\section*{Question}

A contact-metal film is sputtered in one run, at the temperature $T_{\mathrm{dep}}$, onto two thin strips, A and B, cut from different semiconductor wafers. The strips are a model system. Their assumed biaxial moduli are $M_A=$ 180 GPa and $M_B=$ 120 GPa, and their assumed coefficients of linear expansion are $\alpha_A=$ 3 and $\alpha_B=$ 8 $\mu$m/(m\,K). These four values are taken as free of error.

The following data were made for this exercise and rounded as readings are. The deposition temperature is 440 K. Each strip is $h_s=$ 120 $\mu$m thick, with an independent standard error of 0.4 $\mu$m for each strip. The film on both strips is $h_f=$ 80 nm thick, with a common standard error of 1.6 nm. The curvature $\kappa$ of each bare strip has been subtracted. Every reading of $\kappa$ has an independent standard error $u_\kappa=$ 0.0002 m$^{-1}$.

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $\kappa_A$ (m$^{-1}$) & $\kappa_B$ (m$^{-1}$)\\ \hline
420 & 0.0253 & 0.0318\\
390 & 0.0379 & 0.0426\\
360 & 0.0511 & 0.0532\\
330 & 0.0637 & 0.0634\\
300 & 0.0765 & 0.0741
\end{tabular}
\end{center}

Find the biaxial modulus $M_f$ and the expansion coefficient $\alpha_f$ of the film, and its growth stress on each strip, with standard errors. The growth stress is the film stress at $T_{\mathrm{dep}}$ before cooling.

\textbf{Premises.} Film and strips are linearly elastic and isotropic in the plane, with moduli and expansion coefficients independent of temperature. The film adheres without slip, and its growth stress is equal in both in-plane directions. The strips carry no external load, their bare curvature does not change with temperature, and edge regions are left out. Deflections are small and $h_f\ll h_s$.

\textbf{Signs.} Tensile stress is positive. Curvature is positive when the film side is concave.

\section*{Solution}

\subsection*{(a) From curvature to stress \hfill [5 marks]}

For equal in-plane stresses and no normal stress, Hooke's law gives $\varepsilon=(\sigma-\nu\sigma)/E$, where $E$ is Young's modulus and $\nu$ Poisson's ratio. Hence
\begin{equation}
\sigma=M\varepsilon,\qquad M=\frac{E}{1-\nu}.
\end{equation}
Measure $z$ from the mid-plane of the strip towards the film. The elastic strain in the strip is $\varepsilon_0-\kappa z$, since a concave film side is shortened. Per unit width, the balance of forces is
\begin{equation}
\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0-\kappa z)\,dz+\sigma_f h_f
=M_s\varepsilon_0h_s+\sigma_f h_f=0 .
\end{equation}
To leading order in $h_f/h_s$ the film force acts at $z=h_s/2$, so the balance of moments about the mid-plane is
\begin{equation}
-\frac{M_s\kappa h_s^3}{12}+\sigma_f h_f\frac{h_s}{2}=0 .
\end{equation}
This yields the Stoney equation,
\begin{equation}
\sigma_f=C\kappa,\qquad C=\frac{M_sh_s^2}{6h_f}.
\end{equation}
The factors are $C_A=$ 5.40 GPa\,m and $C_B=$ 3.60 GPa\,m.

\subsection*{(b) Thermal stress \hfill [3 marks]}

Let $\theta=T_{\mathrm{dep}}-T$ be the cooling. A free film would acquire the strain $-\alpha_f\theta$, but the much thicker strip imposes $-\alpha_s\theta$. The difference, $(\alpha_f-\alpha_s)\theta$, is elastic strain in the film. With the growth stress $\sigma_g$ added,
\begin{equation}
\sigma_f=\sigma_g+S\theta,\qquad S=M_f(\alpha_f-\alpha_s).
\end{equation}
Each strip $j$ therefore has a straight line $\kappa_j=a_j+b_j\theta$, with $\sigma_{g,j}=C_ja_j$ and $S_j=C_jb_j$.

\subsection*{(c) Straight-line fits \hfill [4 marks]}

For $n=5$ readings of equal standard error, least squares gives
\begin{equation}
b=\frac{1}{Q}\sum_i(\theta_i-\bar\theta)\kappa_i,\qquad
a=\bar\kappa-b\bar\theta,\qquad
Q=\sum_i(\theta_i-\bar\theta)^2 .
\end{equation}
Here $\bar\theta=$ 80.0 K and $Q=$ 9000 K$^2$. The intercepts are $a_A=$ 0.0167 m$^{-1}$ and $a_B=$ 0.0249 m$^{-1}$. Multiplying the slopes by $C_j$ gives
\begin{equation}
S_A=2.31\ \mathrm{MPa/K},\qquad S_B=1.26\ \mathrm{MPa/K}.
\end{equation}
The sums of squared residuals are 1.9 $u_\kappa^2$ for A and 2.3 $u_\kappa^2$ for B. Both lie below the expected value $(n-2)u_\kappa^2=3u_\kappa^2$, so the scatter gives no reason to reject the straight lines.

\subsection*{(d) Inversion \hfill [4 marks]}

One strip fixes the product $M_f(\alpha_f-\alpha_s)$ but not its factors. Subtracting the relations for the two strips removes $\alpha_f$:
\begin{equation}
M_f=\frac{S_A-S_B}{\alpha_B-\alpha_A}.
\end{equation}
Inserting this in $\alpha_f=\alpha_A+S_A/M_f$ gives
\begin{equation}
\alpha_f=\frac{S_A\alpha_B-S_B\alpha_A}{S_A-S_B}.
\end{equation}
The results are $M_f=$ 208.6 GPa and $\alpha_f=$ 14.06 $\mu$m/(m\,K). The growth stresses are $\sigma_{g,A}=$ 90.3 MPa and $\sigma_{g,B}=$ 89.7 MPa, both tensile.

\subsection*{(e) How the errors carry through \hfill [6 marks]}

All errors are treated to first order.

\textbf{Fits.} The slope is a sum of readings with weights $(\theta_i-\bar\theta)/Q$. The intercept has weights $1/n-\bar\theta(\theta_i-\bar\theta)/Q$. Summing the squares of the weights, where the cross term vanishes because $\sum_i(\theta_i-\bar\theta)=0$, gives
\begin{equation}
u_b^2=\frac{u_\kappa^2}{Q},\qquad
u_a^2=u_\kappa^2\left(\frac1n+\frac{\bar\theta^2}{Q}\right).
\end{equation}

\textbf{Thicknesses.} From $S_j=M_jh_j^2b_j/(6h_f)$, where $h_j$ is the thickness of strip $j$,
\begin{equation}
\frac{\delta S_j}{S_j}=\frac{\delta b_j}{b_j}+\frac{2\,\delta h_j}{h_j}-\frac{\delta h_f}{h_f}.
\end{equation}
The first two terms are independent between the strips and combine to
\begin{equation}
r_j^2=\left(\frac{u_b}{b_j}\right)^2+\left(\frac{2u_h}{h_j}\right)^2 ,
\end{equation}
where $u_h$ is the standard error of a strip thickness. This gives $r_A=$ 0.83 per cent and $r_B=$ 0.90 per cent. The last term is common to both strips, with relative standard error $r_f=$ 2.0 per cent.

\textbf{Modulus.} Let $D=S_A-S_B$. Differentiating $M_f=D/(\alpha_B-\alpha_A)$, and noting that the common term multiplies $D$ as a whole,
\begin{equation}
\left(\frac{u_M}{M_f}\right)^2=\frac{S_A^2r_A^2+S_B^2r_B^2}{D^2}+r_f^2 .
\end{equation}

\textbf{Expansion coefficient.} The two partial derivatives are
\begin{equation}
\frac{\partial\alpha_f}{\partial S_A}=-\frac{(\alpha_B-\alpha_A)S_B}{D^2},\qquad
\frac{\partial\alpha_f}{\partial S_B}=\frac{(\alpha_B-\alpha_A)S_A}{D^2},
\end{equation}
so that
\begin{equation}
\delta\alpha_f=\frac{(\alpha_B-\alpha_A)S_AS_B}{D^2}
\left(\frac{\delta S_B}{S_B}-\frac{\delta S_A}{S_A}\right).
\end{equation}
A relative error common to both strips cancels. The film thickness therefore does not affect $\alpha_f$, and
\begin{equation}
u_\alpha=\frac{(\alpha_B-\alpha_A)S_AS_B}{D^2}\sqrt{r_A^2+r_B^2}.
\end{equation}

\textbf{Covariance.} A positive error in $S_A$ raises $M_f$ and lowers $\alpha_f$; a positive error in $S_B$ does the reverse. The products of the derivatives give
\begin{equation}
\mathrm{cov}(M_f,\alpha_f)=-\frac{S_AS_B\,(S_Ar_A^2+S_Br_B^2)}{D^2}.
\end{equation}
The correlation coefficient $\mathrm{cov}(M_f,\alpha_f)/(u_Mu_\alpha)$ is −0.70. A later use of both parameters must carry this covariance.

\textbf{Growth stress.} Since $\sigma_{g,j}=M_jh_j^2a_j/(6h_f)$,
\begin{equation}
\left(\frac{u_{g,j}}{\sigma_{g,j}}\right)^2=
\left(\frac{u_a}{a_j}\right)^2+\left(\frac{2u_h}{h_j}\right)^2+r_f^2 .
\end{equation}
In the difference $\sigma_{g,A}-\sigma_{g,B}$ the film-thickness error multiplies the difference itself, while the other errors add in squares. The difference is 0.56 MPa, with standard error 1.5 MPa. The data thus do not resolve a difference between the two growth stresses.

\subsection*{(f) Check of the thin-film premise \hfill [3 marks]}

Let $\eta=h_f/h_s$ and $m=M_f/M_s$. The balances in (a) give the strain of the strip at the interface,
\begin{equation}
\varepsilon_0-\frac{\kappa h_s}{2}=-\frac{4\sigma_fh_f}{M_sh_s}.
\end{equation}
To first order in $\eta$ this multiplies the thermal film force by $1-4m\eta$. The lever arm of that force is $(h_s+h_f)/2$, which contributes a factor $1+\eta$. The film's own bending moment, relative to that of the strip, is of order $m\eta^3$ and drops out. The slope of curvature against cooling is therefore multiplied by
\begin{equation}
g=1+(1-4m)\eta .
\end{equation}
With the inferred $M_f$, $g_A=$ 0.9976 and $g_B=$ 0.9960. Replacing $S_j$ by $S_j/g_j$ changes the results to $M_f=$ 208.7 GPa and $\alpha_f=$ 14.09 $\mu$m/(m\,K). Both shifts are smaller than the respective standard errors, so the leading-order values are retained.

\subsection*{Answer}

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\ \hline
$M_f$ (GPa) & 208.6 & 6.1\\
$\alpha_f$ ($\mu$m/(m\,K)) & 14.06 & 0.16\\
$\sigma_{g,A}$ (MPa) & 90.3 & 2.2\\
$\sigma_{g,B}$ (MPa) & 89.7 & 2.0
\end{tabular}
\end{center}

At 300 K the fitted film stress is 413 MPa on A and 267 MPa on B. The thermal parts are 323 MPa and 177 MPa, each larger than the growth stress on the same strip. The film on A carries the larger stress because $\alpha_f-\alpha_A$ exceeds $\alpha_f-\alpha_B$ by more than the fitted growth stresses could offset.

The film stress on A rises more steeply with the cooling $\theta$ than that on B, although the two fitted lines start from nearly the same growth stress at $\theta=0$. The points are the curvature readings multiplied by $C_j$, and the lines are $\sigma_{g,j}+S_j\theta$, with $h_s=$ 120 $\mu$m and $h_f=$ 80 nm for both strips.

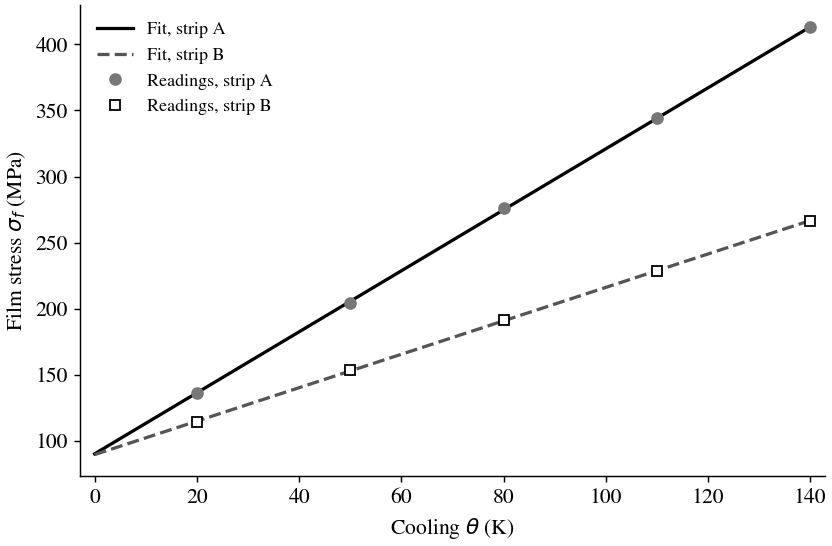

